# Why does the CCSD singles equation shrink from 14 terms to four, and how large is $T_1$ in a Hubbard chain?

The spin-orbital CCSD singles equation has 14 terms in bare integrals but four in "$T_1$-dressed" integrals. How are the two forms related? And if Brillouin's theorem decouples singles from a Hartree–Fock (HF) reference, why is $T_1$ not zero? I would like to see its weak- and strong-coupling limits for the half-filled open four-site Hubbard chain.

---

## Answer

The doubles drive the singles, so for an HF reference $T_1$ starts at second order. At strong coupling, the dressing terms make the chain's ground-state singles amplitude saturate.

### From 14 terms to four

Let $i,j,k,l$ be occupied, $a,b,c,d$ virtual and $p,q,r,s$ general real orthonormal spin orbitals, with repeated indices summed. Define

$$H=h_{pq}\hat a_p^\dagger\hat a_q+\tfrac14\langle pq\|rs\rangle\hat a_p^\dagger\hat a_q^\dagger\hat a_s\hat a_r,\qquad f_{pq}=h_{pq}+\langle pk\|qk\rangle,$$

$$T_1=t_i^a\hat a_a^\dagger\hat a_i,\qquad T_2=\tfrac14t_{ij}^{ab}\hat a_a^\dagger\hat a_b^\dagger\hat a_j\hat a_i,\qquad|\Phi_i^a\rangle=\hat a_a^\dagger\hat a_i|0\rangle.$$

The matrix $\mathbf t$ with entries $\mathbf t_{ai}=t_i^a$ and zeros elsewhere obeys $\mathbf t^2=0$. Hence $\tilde H=e^{-T_1}He^{T_1}$ is again a two-body operator, with $\tilde h=(1-\mathbf t)h(1+\mathbf t)$ and the same transformation for each electron in $\langle pq\|rs\rangle$.

$T_1$ and $T_2$ commute, $\langle\Phi_i^a|T_2=0$, and $\tilde H$ lowers the excitation rank by at most two. For $T=T_1+T_2$, the condition $\langle\Phi_i^a|e^{-T}He^T|0\rangle=0$ therefore becomes $\langle\Phi_i^a|\tilde H(1+T_2)|0\rangle=0$. The Slater–Condon rules give

$$0=\tilde f_{ai}+\tilde f_{kc}t_{ik}^{ac}+\tfrac12\widetilde{\langle ak\|cd\rangle}t_{ik}^{cd}-\tfrac12\widetilde{\langle kl\|ic\rangle}t_{kl}^{ac},\tag{1}$$

where

$$\begin{aligned}
\tilde f_{ai}={}&f_{ai}+f_{ac}t_i^c-f_{ki}t_k^a-f_{kc}t_i^ct_k^a+\langle ak\|ic\rangle t_k^c\\
&+\langle ak\|dc\rangle t_k^ct_i^d-\langle lk\|ic\rangle t_k^ct_l^a-\langle lk\|dc\rangle t_k^ct_i^dt_l^a,\\
\tilde f_{kc}={}&f_{kc}+\langle kl\|cd\rangle t_l^d,\\
\widetilde{\langle ak\|cd\rangle}={}&\langle ak\|cd\rangle-t_l^a\langle lk\|cd\rangle,\\
\widetilde{\langle kl\|ic\rangle}={}&\langle kl\|ic\rangle+t_i^d\langle kl\|dc\rangle.
\end{aligned}$$

Substitution yields $8+2+2+2=14$ terms, at most cubic in $T_1$.

For canonical HF orbitals with a nonzero gap, $f_{ai}=0$ and $T_2$ is first order in the fluctuation potential. The surviving terms of (1) without $T_1$ are products of a two-electron integral and $T_2$, so $T_1$ starts at second order.

### The chain and its parameters

Take two electrons of each spin, hopping $w>0$ and repulsion $U$:

$$H=K+U\sum_{m=1}^4n_{m\uparrow}n_{m\downarrow},\qquad K=-w\sum_{m=1}^3\sum_\sigma\left(\hat a_{m\sigma}^\dagger\hat a_{m+1,\sigma}+\text{h.c.}\right).$$

Amplitudes are dimensionless and their equations are homogeneous of degree one in $(w,U)$. They thus depend on $u=U/w$ and on the choice of reference, which is varied in the last section.

From here on, numerical indices label the orbitals of $K$:

$$\phi_n(m)=\sqrt{\tfrac25}\sin\frac{nm\pi}5,\qquad\varepsilon_n=-2w\cos\frac{n\pi}5.$$

Filling orbitals 1 and 2 gives density $1/2$ per site and spin. The Fock operator is then $K$ shifted by $U/2$ per electron, so this is a restricted HF reference. Its energy is $U-2\Delta$, with $\Delta=\varepsilon_3-\varepsilon_1=\sqrt5\,w$.

Take amplitudes with the reference's spin, reflection and particle–hole symmetries. Reflection allows $1\to3$ and $2\to4$. The particle–hole map $\hat a_n\to\hat a_{5-n}^\dagger$ leaves one singles amplitude,

$$\tau=t_1^3=-t_2^4.$$

Its transition density vanishes at each site:

$$\phi_1(m)\phi_3(m)-\phi_2(m)\phi_4(m)=0.\tag{2}$$

Dressing therefore leaves the mean field unchanged, giving $\tilde f_{31}=\Delta\tau$ and $\tilde f_{kc}=0$.

The last two terms of (1) acquire the dressing $-\tau(e_1+e_3)$, where $e_i=\frac12\langle ik\|cd\rangle t_{ik}^{cd}$ and $e_a=\frac12\langle kl\|ac\rangle t_{kl}^{ac}$, without sums on $i$ or $a$. Particle–hole symmetry gives $e_3=e_2$, and $e_1+e_2$ is the correlation energy $E_c$. Equation (1) becomes

$$\boxed{(\Delta-E_c)\,\tau+S=0}\tag{3}$$

with $S$ the bare part of those two terms.

Same-spin antisymmetrized integrals vanish. The opposite-spin integrals are $v_{pqrs}=U\sum_m\phi_p\phi_q\phi_r\phi_s$, and in units of $U/10$

$$v_{1333}=v_{2334}=v_{1223}=1,\qquad v_{1113}=v_{1344}=v_{1124}=-1,$$

$$v_{1133}=v_{1234}=2,\qquad v_{1144}=v_{2233}=3.$$

With the first index column of each doubles amplitude spin up and the second spin down,

$$S=\frac U{10}\left(2t_{11}^{33}+2t_{12}^{34}+2t_{12}^{43}-t_{11}^{44}-t_{22}^{33}\right).$$

Higher excitations add one term to (1), namely $\frac14\langle kl\|cd\rangle t_{ikl}^{acd}$. Here a triple is a double of one spin times the symmetry-allowed single of the other. The interaction contracts that single into the transition density (2), so the term vanishes. **Equation (3) holds both for CCSD and for the full cluster operator.**

### Weak coupling

At first order each doubles amplitude is minus its integral divided by its orbital excitation energy:

$$t_{11}^{33}=t_{12}^{34}=t_{12}^{43}=-\frac U{10\Delta},\qquad t_{11}^{44}=-\frac{3U}{40\varepsilon_4},\qquad t_{22}^{33}=-\frac{3U}{40\varepsilon_3}.$$

Using $1/\varepsilon_3+1/\varepsilon_4=\sqrt5/w$, the leading source is

$$S=\frac{U^2}{100w}\left(-\frac6{\sqrt5}+\frac{3\sqrt5}4\right)=-\frac{9\sqrt5}{2000}\frac{U^2}w.$$

Since $E_c=O(wu^2)$, equation (3) gives

$$\tau=\frac9{2000}u^2+O(u^4).\tag{4}$$

There is no cubic term. A particle–hole map on the down spins alone reverses $U$, up to a constant in $H$, while preserving the reference, the excitation ranks and the up-spin singles. On the solution connected to $u=0$, $\tau$ is thus even in $u$, with or without truncation.

### Strong coupling

This section and the next concern the full cluster operator, for which $\tau=\langle\Phi_1^3|\Psi\rangle/\langle0|\Psi\rangle$ with $\Psi$ the ground state.

Order the site creators with up spins first, each spin in site order. All nonzero hopping elements are then $-w$. By the Perron–Frobenius theorem, $\Psi$ is nondegenerate, overlaps $|0\rangle$ and shares its symmetries.

As $u\to\infty$, each site holds one electron. Assign the coefficient $x_1$ to up spins on sites (1,3) or (2,4), $x_2$ to (1,4) or (2,3), and $x_3$ to (1,2) or (3,4). Degenerate perturbation theory gives the effective Hamiltonian

$$-\frac{K^2}U\;\to\;-\frac{w^2}U\begin{pmatrix}6&4&2\\4&4&0\\2&0&2\end{pmatrix}.$$

Its lowest state $\Psi_\infty$ has $\mathbf x=(1,\sqrt3-1,2-\sqrt3)$ and energy $-(6+2\sqrt3)w^2/U$. The overlaps follow from the $2\times2$ minors of $\phi_n(m)$:

$$\tau_\infty=\frac{(x_2-x_3)/5}{x_1/2+2x_2/5+x_3/10}=3-\frac5{\sqrt3}.$$

The amplitude saturates at 0.113.

One hop creates one double occupancy, and an odd number of hops cannot restore one electron per site. Hence $\Psi=(1-K/U)\Psi_\infty+O(u^{-2})$. Because $|0\rangle$ and $|\Phi_1^3\rangle$ are eigenstates of $K$ with eigenvalues $-2\Delta$ and $-\Delta$,

$$\tau=\tau_\infty\frac{1+\Delta/U}{1+2\Delta/U}+O(u^{-2})=\tau_\infty\left(1-\frac{\sqrt5}u\right)+O(u^{-2}).\tag{5}$$

In (3), $\Delta-E_c=U-\Delta+O(w^2/U)$, so $S/U\to-\tau_\infty$. With these doubles but without the dressing, $\tau=-S/\Delta$ would grow linearly in $u$.

### The crossover

Diagonalizing $H$ among its 36 determinants gives:

| $u$ | $\tau$ | weak form (4) | strong form (5) | $-E_c/\Delta$ |
|---|---|---|---|---|
| 1 | 0.00431 | 0.00450 | – | 0.0462 |
| 2 | 0.0152 | 0.0180 | – | 0.181 |
| 4 | 0.0416 | 0.0720 | 0.0499 | 0.662 |
| 8 | 0.0740 | 0.2880 | 0.0816 | 2.08 |
| 16 | 0.0947 | – | 0.0974 | 5.42 |
| 32 | 0.1046 | – | 0.1053 | 12.4 |

At $u=4$ the ground state has $S/w$ = −0.155 and $E_c/w$ = −1.48. Equation (3) then returns $\tau$ = 0.0416, the tabulated value.

The quadratic law (4) reaches the plateau at $u=\sqrt{2000\,\tau_\infty/9}$ = 5.02. The dressing equals the orbital gap, $-E_c=\Delta$, at $u$ = 5.07.

The plot below shows the exact $\tau$ for the HF reference against $u$ on a logarithmic axis, with the weak form (4) capped at $\tau_\infty$ and the strong form (5) set to zero where it is negative. The amplitude follows (4) at small $u$ and approaches the plateau $\tau_\infty$ = 0.113 along (5) at large $u$. In the crossover near $u$ = 5.02, both forms overestimate it.

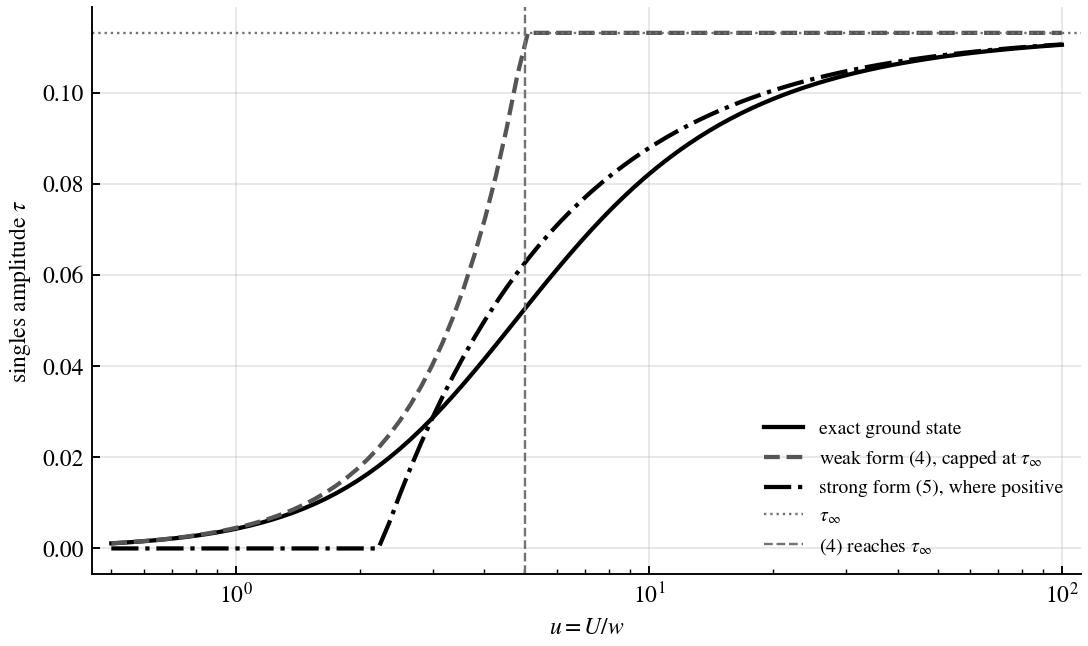

### A reference that is not HF

Rotate the orbital pair (1,3) by $\theta$ and the pair (2,4) by $-\theta$, so that the occupied orbitals become $\phi_1\cos\theta+\phi_3\sin\theta$ and $\phi_2\cos\theta-\phi_4\sin\theta$, with $0\le\theta<\pi/2$. Now $f_{31}=\Delta\sin\theta\cos\theta$ and $f_{33}-f_{11}=\Delta\cos2\theta$.

At $U=0$ the ground state is a determinant, so $T_2=0$ by Thouless's theorem. Equation (1) reduces to

$$\tilde f_{31}=\Delta(\sin\theta+\tau\cos\theta)(\cos\theta-\tau\sin\theta)=0.$$

The root that restores $\phi_1$ and $\phi_2$ is $\tau=-\tan\theta$, whose magnitude passes 1 at $\theta=\pi/4$.

- For small $\theta$, $\tau=-\theta-\theta^3/3+\dots$, which is first order in the rotation.
- For small $\delta=\pi/2-\theta$, $\tau=-1/\delta+\delta/3+\dots$, which diverges as the reference's overlap with the ground state, $\cos^4\theta$, vanishes.

When $u$ and $\theta$ are both small, the two sources add:

$$\tau=-\theta+\frac9{2000}u^2+O(\theta^3,\theta u^2,u^4).$$

To leading order they cancel at $\theta_\times=9u^2/2000$, which is 0.00450 rad for $u=1$. This is the leading-order angle of the Brueckner reference, defined by vanishing singles. Correlation dominates $T_1$ for $\theta\ll\theta_\times$, and the orbital rotation dominates it for $\theta\gg\theta_\times$.